## How do the diamagnetic moment and the shielding of H⁻ respond to changes?

I model an H⁻ ion in a magnetised hydrogen process plasma as isolated, with a fixed nucleus, in a weak uniform field of 0.05 T. Its two electrons form a spin singlet with the spatial function $\Psi\propto e^{-\zeta(r_1+r_2)/a_0}$, where $\zeta$ minimises the energy. What happens to the induced moment and to the shielding at the nucleus if I

1. double the field,
2. raise the nuclear charge number from 1 to 3, keeping two electrons,
3. switch off the electron repulsion,
4. move the origin of the vector potential by $\mathbf d$?

---

## Answer

**By reasoning.** The field drives a current around the nucleus.

1. Doubling the field doubles the current, hence the moment. The shielding is a ratio of fields and stays put.
2. A stronger nucleus pulls the charge inward. Smaller loops have a weaker moment, but they lie closer to the nucleus and shield it more.
3. Without repulsion the charge also contracts, so the signs are those of change 2.
4. The origin is a choice of gauge, so nothing changes.

**The current.** I use SI units, electron charge $q=-e$ and mass $m$. For $H=(\mathbf p-q\mathbf A)^2/2m+V$ with real $V$, multiply the Schrödinger equation by $\psi^*$ and subtract the conjugate. This gives $\partial_t|\psi|^2+\nabla\cdot\mathbf j=0$ with

$$\mathbf j=\frac{\hbar}{m}\,\mathrm{Im}(\psi^*\nabla\psi)-\frac{q}{m}\mathbf A|\psi|^2 .$$

Take $\mathbf A=\tfrac12\mathbf B\times\mathbf r$, centred on the nucleus. The term of $H$ linear in $\mathbf B$ is proportional to $\mathbf B\cdot\mathbf L$ and annihilates the spherical $\Psi$; the spin term vanishes for a singlet. To first order in $B$, $\Psi$ therefore stays real, and the electric current for electron density $n(r)$ is

$$\mathbf J=-\frac{e^2}{2m}(\mathbf B\times\mathbf r)\,n(r).$$

The angular average of $\mathbf r\times(\mathbf B\times\mathbf r)$ is $\tfrac23r^2\mathbf B$. The moment $\boldsymbol\mu=\tfrac12\int\mathbf r\times\mathbf J\,d^3r$ and the induced field at the nucleus, $\frac{\mu_0}{4\pi}\int\mathbf r\times\mathbf J\,r^{-3}d^3r=-\sigma\mathbf B$, become

$$\boldsymbol\mu=-\frac{e^2}{6m}\mathbf B\sum\langle r^2\rangle=-\frac{e^2a_0^2}{m\zeta^2}\mathbf B,\qquad
\sigma=\frac{\alpha^2a_0}{3}\sum\Big\langle\frac1r\Big\rangle=\frac{2\alpha^2\zeta}{3},$$

since $\langle r^2\rangle=3a_0^2/\zeta^2$ and $\langle1/r\rangle=\zeta/a_0$ for each electron.

**The size of the ion.** In units of the Hartree energy, $E=\zeta^2-2Z\zeta+\tfrac58\zeta$, so $\zeta=Z-\tfrac5{16}$. Without the repulsion term $\tfrac58\zeta$, $\zeta=Z$. For H⁻ the minimum, −0.473, lies above the $-\tfrac12$ of a hydrogen atom plus a free electron at rest. The numbers below therefore belong to the trial function, which does not prove binding.

| Case | $\zeta$ | $\mu_z/\mu_\mathrm B$, with $z$ along $\mathbf B$ | $\sigma$ in ppm |
|---|---|---|---|
| H⁻ at the start | 0.6875 | −9.00 × 10⁻⁷ | 24.4 |
| 1. Field doubled | 0.6875 | −1.80 × 10⁻⁶ | 24.4 |
| 2. $Z=3$ (Li⁺) | 2.6875 | −5.89 × 10⁻⁸ | 95.4 |
| 3. No repulsion, $Z=1$ | 1.0000 | −4.25 × 10⁻⁷ | 35.5 |
| 4. Origin moved | 0.6875 | −9.00 × 10⁻⁷ | 24.4 |

In change 2 the moment is multiplied by 0.0654 and the shielding by 3.91; in change 3 the factors are 0.473 and 1.45. The moment scales as $\zeta^{-2}$, the shielding as $\zeta$.

$\zeta$ is varied in the figure at a fixed field of 0.05 T, with the moment and the shielding each divided by its value for H⁻ at the start. From the crossing at H⁻, the moment falls and the shielding rises through the marked values for changes 3 and 2.

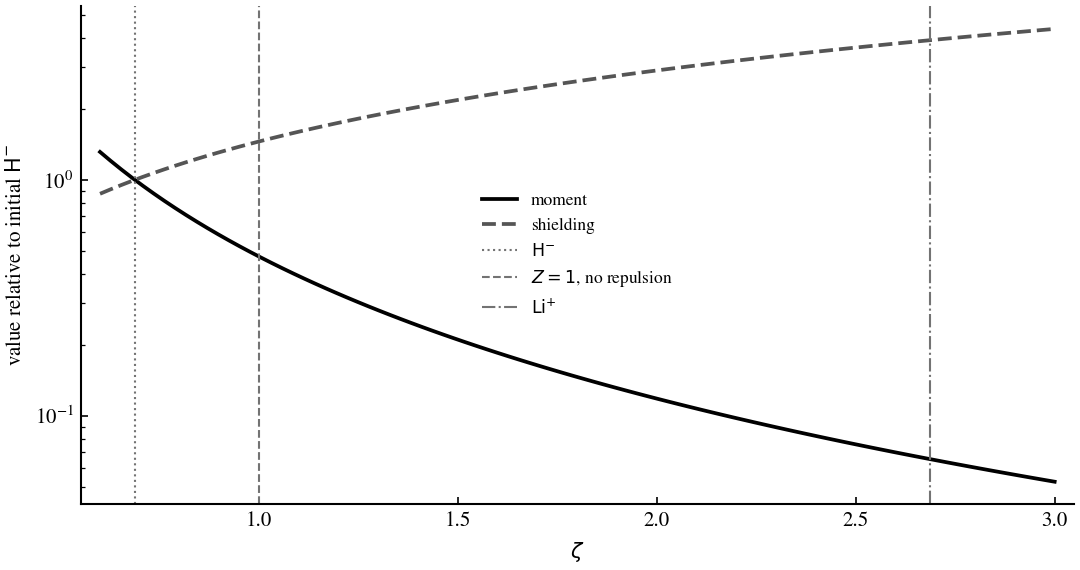

**Why change 4 does nothing.** The new potential is $\mathbf A'=\mathbf A+\nabla\chi$ with $\chi=-\tfrac12(\mathbf B\times\mathbf d)\cdot\mathbf r$. Each electron acquires the phase factor $e^{iq\chi/\hbar}$. The gradient term of $\mathbf j$ then gains $(q/m)|\psi|^2\nabla\chi$, which the potential term cancels.

If you keep $\Psi$ real instead, you add a false current $\frac{e^2}{2m}n\,\mathbf B\times\mathbf d$. Its contributions to $\boldsymbol\mu$ about the nucleus and to $\sigma$ vanish because their integrands are odd in $\mathbf r$, so neither quantity exposes the mistake. The total current does: it becomes $\int\mathbf J\,d^3r=\frac{e^2}{m}\mathbf B\times\mathbf d$, whereas a stationary, localised state has $\nabla\cdot\mathbf J=0$ and hence zero total current.